# The Johnson limit on voltage and cutoff frequency

A transistor holds its drain voltage across a drift region, and the electrons that make up the drain current have to cross that region. At a given field, a longer region holds more voltage. At a given speed, it takes longer to cross. When the field is capped by the breakdown field $E_c$ and the speed by the saturated velocity $v_s$, the length cancels from the product of the largest voltage and the cutoff frequency:

$$
V_{\max}\, f_T \le \frac{E_c v_s}{2\pi}.
$$

This is the Johnson limit, and we derive it in two stages. The first stage proves it for the transit frequency $1/(2\pi\tau)$, where $\tau$ is the time an electron needs to cross the drift region. The second stage computes the current-gain cutoff frequency $f_T$ of a model metal–semiconductor field-effect transistor (MESFET). It shows that the inequality holds for $f_T$ provided the signal delay of the transistor is at least as long as $\tau$.

## Premises and conventions

Electrons, of charge $-q$, travel along the $x$ axis from source to drain. They first pass a **gate section**, $-L_g \le x \le 0$, and then a **drift section**, $0 \le x \le L$, which ends on the drain contact. Both lengths are fixed by the geometry and do not change with bias.

We write $\phi(x)$ for the electrostatic potential and define $E = d\phi/dx$. With this sign, a positive $E$ pulls electrons toward the drain. The symbol $\lambda(x,t)$ denotes the magnitude of the electron charge per unit length, and $I(x,t)$ the magnitude of the electron charge that passes $x$ per unit time. Terminal currents are conventional currents, counted positive into the device. Small signals vary as $e^{j\omega t}$, with $\omega = 2\pi f$.

The first stage uses three premises.

- **P1, quasi-static field.** The field derives from the potential $\phi$. The voltage to be bounded is the one across the drift section, $V = \phi(L) - \phi(0)$.
- **P2, field ceiling.** In an allowed operating state, $|E(x)| \le E_c$ throughout the drift section. The constant $E_c$ does not depend on $L$. The largest $V$ that the device can hold under this restriction is called $V_{\max}$.
- **P3, speed ceiling.** Electrons move by drift, with a velocity $v(x)$ that satisfies $0 < v \le v_s$. The constant $v_s$ does not depend on $L$.

The second stage adds three more.

- **P4, injection and conservation.** A small gate–source voltage $u$ injects a signal current $i_0 = g_m u$ at $x = -L_g$. The transconductance $g_m$ is real, positive and independent of frequency. No electrons are created or lost along the path, and none enter the gate.
- **P5, saturation.** In both sections $v = v_s$, and the signal does not change this velocity.
- **P6, electrostatics.** The electrodes are conductors of fixed shape in a linear dielectric of permittivity $\varepsilon$. In the gate section the gate screens the electrons completely. The drift section is a planar gap of constant cross-section, bounded by the drain at $x = L$ and by a plane at $x = 0$ that acts electrostatically as part of the gate.

## Stage one: voltage and transit time

### Step 1. The length bounds the voltage

By P1 the voltage is the integral of the field. By P2 the integrand is at most $E_c$, so

$$
V = \int_0^L E(x)\,dx \le \int_0^L E_c\,dx = E_c L .
$$

This holds for each allowed state, including the one with the largest voltage:

$$
V_{\max} \le E_c L . \tag{1}
$$

For a continuous field profile, equality requires $E(x) = E_c$ over the whole length. A stretch of lower field would reduce the integral, and P2 forbids a higher field elsewhere to make up for it.

### Step 2. The length bounds the transit time

In a steady state an electron spends the time $dx/v(x)$ in the interval $dx$. By P3 we have $1/v \ge 1/v_s$, so the transit time of the drift section obeys

$$
\tau = \int_0^L \frac{dx}{v(x)} \ge \frac{L}{v_s}. \tag{2}
$$

We define the **transit frequency** as $f_\tau = 1/(2\pi\tau)$, which is the frequency at which $\omega\tau = 1$. Taking the reciprocal of (2) gives

$$
f_\tau \le \frac{v_s}{2\pi L}. \tag{3}
$$

Equality holds when the electron moves at $v_s$ over the whole length.

### Step 3. The length cancels

Both sides of (1) and of (3) are positive, so the two inequalities may be multiplied:

$$
V_{\max}\, f_\tau \le E_c L\,\frac{v_s}{2\pi L} = \frac{E_c v_s}{2\pi} \equiv M_J . \tag{4}
$$

The constant $M_J$ is the Johnson figure of merit. It is independent of $L$ because $E_c$ and $v_s$ are, by P2 and P3. Since (1) and (3) were proved separately, $V_{\max}$ and $f_\tau$ may belong to different bias points of the same device.

An energy balance leads to the same bound without introducing a length. In a steady state the field does work on an electron at the rate $qEv$, which is at most $qE_c v_s$. The work over the whole crossing is $qV$, so

$$
qV = \int_0^\tau qEv\,dt \le qE_c v_s\,\tau .
$$

Dividing by $2\pi q\tau$ gives $V f_\tau \le M_J$. Thus $2\pi q M_J$ is the largest rate at which the field can deliver energy to one electron.

## Stage two: the current-gain cutoff frequency

Let $i_g$ and $i_d$ be the small-signal gate and drain currents, with the source as common terminal and the drain–source voltage held fixed. Their ratio is the short-circuit current gain, $h_{21} = i_d/i_g$. We define the **cutoff frequency** as

$$
f_T = \lim_{f\to 0} f\,|h_{21}(f)| . \tag{5}
$$

In words, $f_T$ is the frequency at which the low-frequency asymptote $|h_{21}| = f_T/f$ passes through unity. To connect it with $\tau$ we need both terminal currents.

### Step 4. The signal travels with the electrons

Conservation of electrons (P4) gives the continuity equation, and saturation (P5) relates current to charge:

$$
\frac{\partial \lambda}{\partial t} + \frac{\partial I}{\partial x} = 0, \qquad I = v_s \lambda .
$$

Both relations are linear. The signal amplitudes $\delta\lambda(x)$ and $i(x)$ therefore obey

$$
j\omega\,\delta\lambda = -\frac{di}{dx}, \qquad i = v_s\,\delta\lambda . \tag{6}
$$

Eliminating $\delta\lambda$ leaves $di/dx = -(j\omega/v_s)\,i$. The solution that takes the value $i_0$ at the entrance is

$$
i(x) = i_0 \exp\!\left[-\frac{j\omega\,(x + L_g)}{v_s}\right]. \tag{7}
$$

The signal keeps its amplitude and acquires a delay. Under P5 the transit times of the drift section and the gate section are $\tau = L/v_s$ and $\tau_g = L_g/v_s$.

### Step 5. Electrons in transit induce charge on the electrodes

For fixed conductors in a linear dielectric (P6), the Shockley–Ramo theorem applies. A charge $-q$ at $x$ induces a charge $+q\,w_k(x)$ on electrode $k$. The weighting function $w_k$ is the potential obtained with electrode $k$ at unit potential, the other electrodes grounded and all space charge removed.

In the gate section, complete screening means $w_g = 1$ and $w_d = 0$. In the planar drift section, Laplace's equation reduces to $d^2w_k/dx^2 = 0$. The weighting functions there are straight lines between their boundary values:

$$
w_g(x) = 1 - \frac{x}{L}, \qquad w_d(x) = \frac{x}{L}, \qquad 0 \le x \le L . \tag{8}
$$

The gate voltage also charges the electrodes directly. Let $C_{gs}$ and $C_{gd}$ be the gate–source and gate–drain capacitances with the electron distribution frozen, and put $C_0 = C_{gs} + C_{gd}$. The ionised donors are fixed and contribute no signal. By superposition, the signal charges on gate and drain are

$$
\delta Q_g = C_0 u + \int_{-L_g}^{L} w_g\,\delta\lambda\,dx, \qquad
\delta Q_d = -C_{gd}\,u + \int_0^L w_d\,\delta\lambda\,dx . \tag{9}
$$

### Step 6. The terminal currents

The drain lead has to neutralise the arriving electrons and also supply the change of the drain charge, so $i_d = i(L) + j\omega\,\delta Q_d$. We insert (9), replace $j\omega\,\delta\lambda$ by $-di/dx$ from (6), and integrate by parts:

$$
\begin{aligned}
i_d &= i(L) - j\omega C_{gd}\,u - \int_0^L \frac{x}{L}\,\frac{di}{dx}\,dx \\
&= \frac{1}{L}\int_0^L i(x)\,dx - j\omega C_{gd}\,u .
\end{aligned}
$$

The boundary term has cancelled $i(L)$. What remains is the average of the electron current over the drift section, which we write as $\beta i_0$. Integrating (7) gives

$$
\beta = e^{-j\omega\tau_g}\,\frac{1 - e^{-j\omega\tau}}{j\omega\tau}
= e^{-j\omega(\tau_g + \tau/2)}\,\frac{\sin(\omega\tau/2)}{\omega\tau/2}. \tag{10}
$$

No electrons enter the gate, so $i_g = j\omega\,\delta Q_g$. We integrate by parts again, using $w_g(-L_g) = 1$, $w_g(L) = 0$ and the slope $-1/L$ in the drift section:

$$
\begin{aligned}
i_g &= j\omega C_0 u - \int_{-L_g}^{L} w_g\,\frac{di}{dx}\,dx \\
&= j\omega C_0 u + i_0 - \beta i_0 .
\end{aligned}
$$

With $u = i_0/g_m$ from P4, the amplitude $i_0$ cancels from the ratio of the two currents:

$$
h_{21} = \frac{\beta - j\omega C_{gd}/g_m}{1 - \beta + j\omega C_0/g_m}. \tag{11}
$$

### Step 7. The signal delay sets the cutoff frequency

At low frequency, (10) expands as $\beta = 1 - j\omega(\tau_g + \tau/2) + O(\omega^2)$. The numerator of (11) then tends to one, and the denominator becomes $j\omega\tau_d + O(\omega^2)$, where

$$
\tau_d = \tau_{\mathrm{in}} + \frac{\tau}{2}, \qquad
\tau_{\mathrm{in}} = \frac{L_g}{v_s} + \frac{C_0}{g_m}. \tag{12}
$$

We call $\tau_d$ the **signal delay** and $\tau_{\mathrm{in}}$ its input part. The asymptote of the gain is $|h_{21}| = 1/(\omega\tau_d)$, so definition (5) yields

$$
f_T = \frac{1}{2\pi\tau_d}. \tag{13}
$$

The delay has a direct meaning in terms of charge. At zero frequency $\delta\lambda = i_0/v_s$ is uniform, and (9) gives $\delta Q_g = \tau_d\, i_0$. Hence $\tau_d$ is the gate charge needed per unit change of drain current. The drift section contributes half of its transit time because the mean of $w_g$ over that section is $1/2$. The other half of the charge in transit is imaged on the drain.

### Step 8. The Johnson limit for the cutoff frequency

We multiply (1) by (13) and substitute $L = v_s\tau$:

$$
V_{\max}\, f_T \le \frac{E_c L}{2\pi\tau_d} = M_J\,\frac{\tau}{\tau_d}. \tag{14}
$$

When the signal delay is at least the transit time, the last factor is at most one. Under P1 to P6 we therefore have

$$
\boxed{\;V_{\max}\, f_T \le \frac{E_c v_s}{2\pi} \qquad \text{for } \tau_d \ge \tau\;} \tag{15}
$$

By (12), the condition $\tau_d \ge \tau$ is the same as $\tau_{\mathrm{in}} \ge \tau/2$. Expressed as a length, it reads

$$
L \le L^* = 2v_s\tau_{\mathrm{in}} = 2L_g + \frac{2v_s C_0}{g_m}. \tag{16}
$$

A gate section at least half as long as the drift section is sufficient, whatever the capacitances. Within the range (16), the bound (15) is the same for every drift length.

For $L > L^*$ the factor $\tau/\tau_d$ exceeds one, and a uniform field $E_c$ turns (14) into an equality. The condition in (15) therefore cannot be dropped. However, $\tau_{\mathrm{in}} > 0$ implies $\tau/\tau_d < 2$, so at any drift length the model obeys

$$
V_{\max}\, f_T < \frac{E_c v_s}{\pi} = 2M_J . \tag{17}
$$

The bound (4) on the transit frequency needs neither condition (16) nor the premises P4 to P6.

## Two consequences

### Space charge lowers the voltage

Let the drift section contain a uniform density $N_D$ of ionised donors. In a steady state with constant velocity and cross-section, the electron density $n$ is uniform as well. We take the net density $N = N_D - n$ at the operating point to be non-negative. With our sign convention, Gauss's law reads $dE/dx = -qN/\varepsilon$, so

$$
E(x) = E(0) - \frac{qN}{\varepsilon}\,x .
$$

The field peaks at the gate end. The voltage grows with $E(0)$, so it is largest for $E(0) = E_c$. Integrating this profile gives

$$
V_{\max} = E_c L\left(1 - \frac{s}{2}\right), \qquad s = \frac{qNL}{\varepsilon E_c}. \tag{18}
$$

The parameter $s$ is the fraction by which the field falls between the two ends. We take $s < 1$, so that the field keeps its sign, and P5 remains a premise for the whole section. Combining (18) with (13) turns the bound (14) into an equation:

$$
V_{\max}\, f_T = M_J \left(1 - \frac{s}{2}\right)\frac{\tau}{\tau_d}. \tag{19}
$$

The first factor after $M_J$ measures how evenly the field fills the drift section. The second compares the transit time with the signal delay.

### The power bound falls as the inverse square of the cutoff frequency

Suppose that the voltage across the drift section swings sinusoidally within the range $0 \le V \le E_c L$, and that its alternating part appears across a load resistance $R$. The amplitude $V_a$ is then at most $E_c L/2$. The mean load power $P = V_a^2/(2R)$ obeys

$$
P \le \frac{(E_c L)^2}{8R}. \tag{20}
$$

For $\tau_d \ge \tau$, equation (13) gives $f_T \le v_s/(2\pi L)$, and hence $E_c L \le M_J/f_T$. Inserting this in (20) yields

$$
P R\, f_T^2 \le \frac{M_J^2}{8}. \tag{21}
$$

At a fixed load, doubling the required cutoff frequency divides this power bound by four.

## Numerical illustration: a model 4H-SiC MESFET

We represent a 4H-SiC MESFET for high-voltage microwave use by the model above. All values in the following table are assumed round parameters. The results belong to this model and are not measured properties of 4H-SiC.

| Assumed parameter | Value |
|---|---|
| Breakdown field $E_c$ | 2.5 MV/cm |
| Saturated velocity $v_s$ | 2 × 10⁷ cm/s |
| Relative permittivity $\varepsilon/\varepsilon_0$ | 10 |
| Gate length $L_g$ | 0.5 µm |
| Drift length $L$ | 1 µm |
| Net density $N$ | 5 × 10¹⁶ cm⁻³ |
| Transconductance $g_m$ | 50 mS |
| Capacitance $C_{gs}$ | 30 fF |
| Capacitance $C_{gd}$ | 20 fF |

**The limit.** The figure of merit is $M_J$ = 7.96 V·THz. The drift section can hold at most $E_c L$ = 250 V. Its transit time is $\tau$ = 5 ps, which corresponds to $f_\tau$ = 31.8 GHz. The product of this voltage and this frequency equals $M_J$, the case of equality in (4).

**The cutoff frequency.** The gate transit contributes 2.50 ps and the term $C_0/g_m$ contributes 1 ps, so $\tau_{\mathrm{in}}$ = 3.50 ps. Adding half of the drift transit time gives $\tau_d$ = 6 ps and $f_T$ = 26.5 GHz. The drift length lies below $L^*$ = 1.40 µm, so the Johnson limit (15) applies.

**The voltage.** The space-charge parameter is $s$ = 0.362. The field falls from $E_c$ at the gate end to 1.60 MV/cm at the drain, and (18) gives $V_{\max}$ = 205 V.

**The product.** We obtain $V_{\max} f_T$ = 5.43 V·THz, which is 0.683 times $M_J$. By (19), this ratio is the field factor 0.819 multiplied by the delay factor 0.833. For a load of 50 Ω, (20) limits the output power to 156 W.

**The dependence on length.** The last table repeats the calculation for a shorter and a longer drift section, with $N$ and $\tau_{\mathrm{in}}$ held fixed.

| $L$ (µm) | $s$ | $\tau/\tau_d$ | $V_{\max}$ (V) | $f_T$ (GHz) | $V_{\max} f_T/M_J$ | $E_c L f_\tau$ (V·THz) |
|---|---|---|---|---|---|---|
| 0.5 | 0.181 | 0.526 | 114 | 33.5 | 0.479 | 7.96 |
| 1 | 0.362 | 0.833 | 205 | 26.5 | 0.683 | 7.96 |
| 2 | 0.724 | 1.18 | 319 | 18.7 | 0.751 | 7.96 |

From row to row the voltage rises and the cutoff frequency falls. The first two rows satisfy $L \le L^*$, so (15) keeps their products below $M_J$. The third row has $L > L^*$, and its product stays below $M_J$ because of the space-charge factor. With a uniform field it would reach 1.18 times $M_J$, within the bound (17). The last column, the product of the voltage ceiling and the transit frequency, equals $E_c v_s/2\pi$ at all three lengths.

The plot below shows $V_{\max} f_T/M_J$ from (19) against the drift length, for a uniform field and for the net density $N$ = 5 × 10¹⁶ cm⁻³, with $\tau_{\mathrm{in}}$ held at 3.50 ps and over lengths for which $s < 1$. With a uniform field the product rises steadily and crosses the Johnson limit at $L^*$ = 1.40 µm, where the signal delay equals the transit time. With space charge the falling field factor eventually outweighs the rising delay factor, so the product passes through a broad maximum and stays below $M_J$ over the whole range.

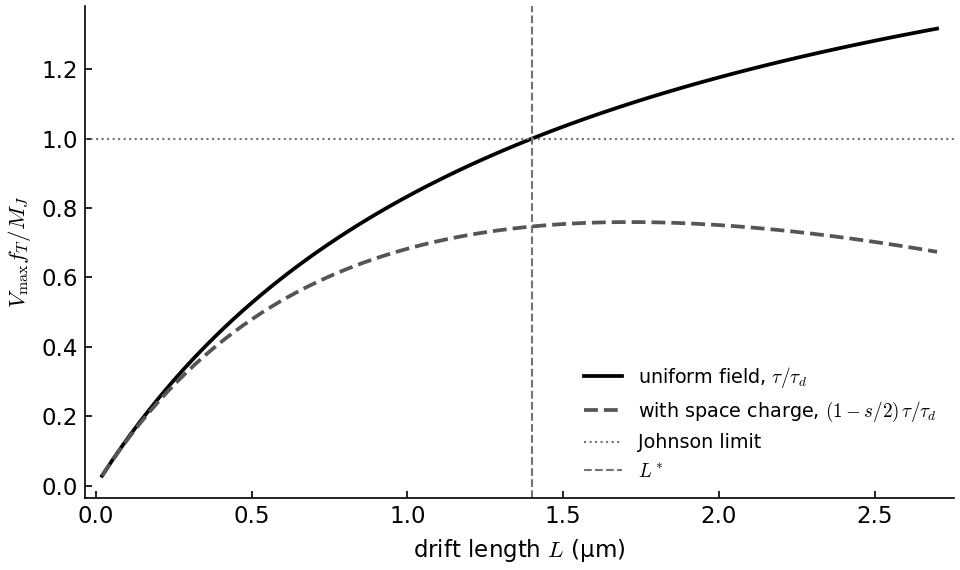

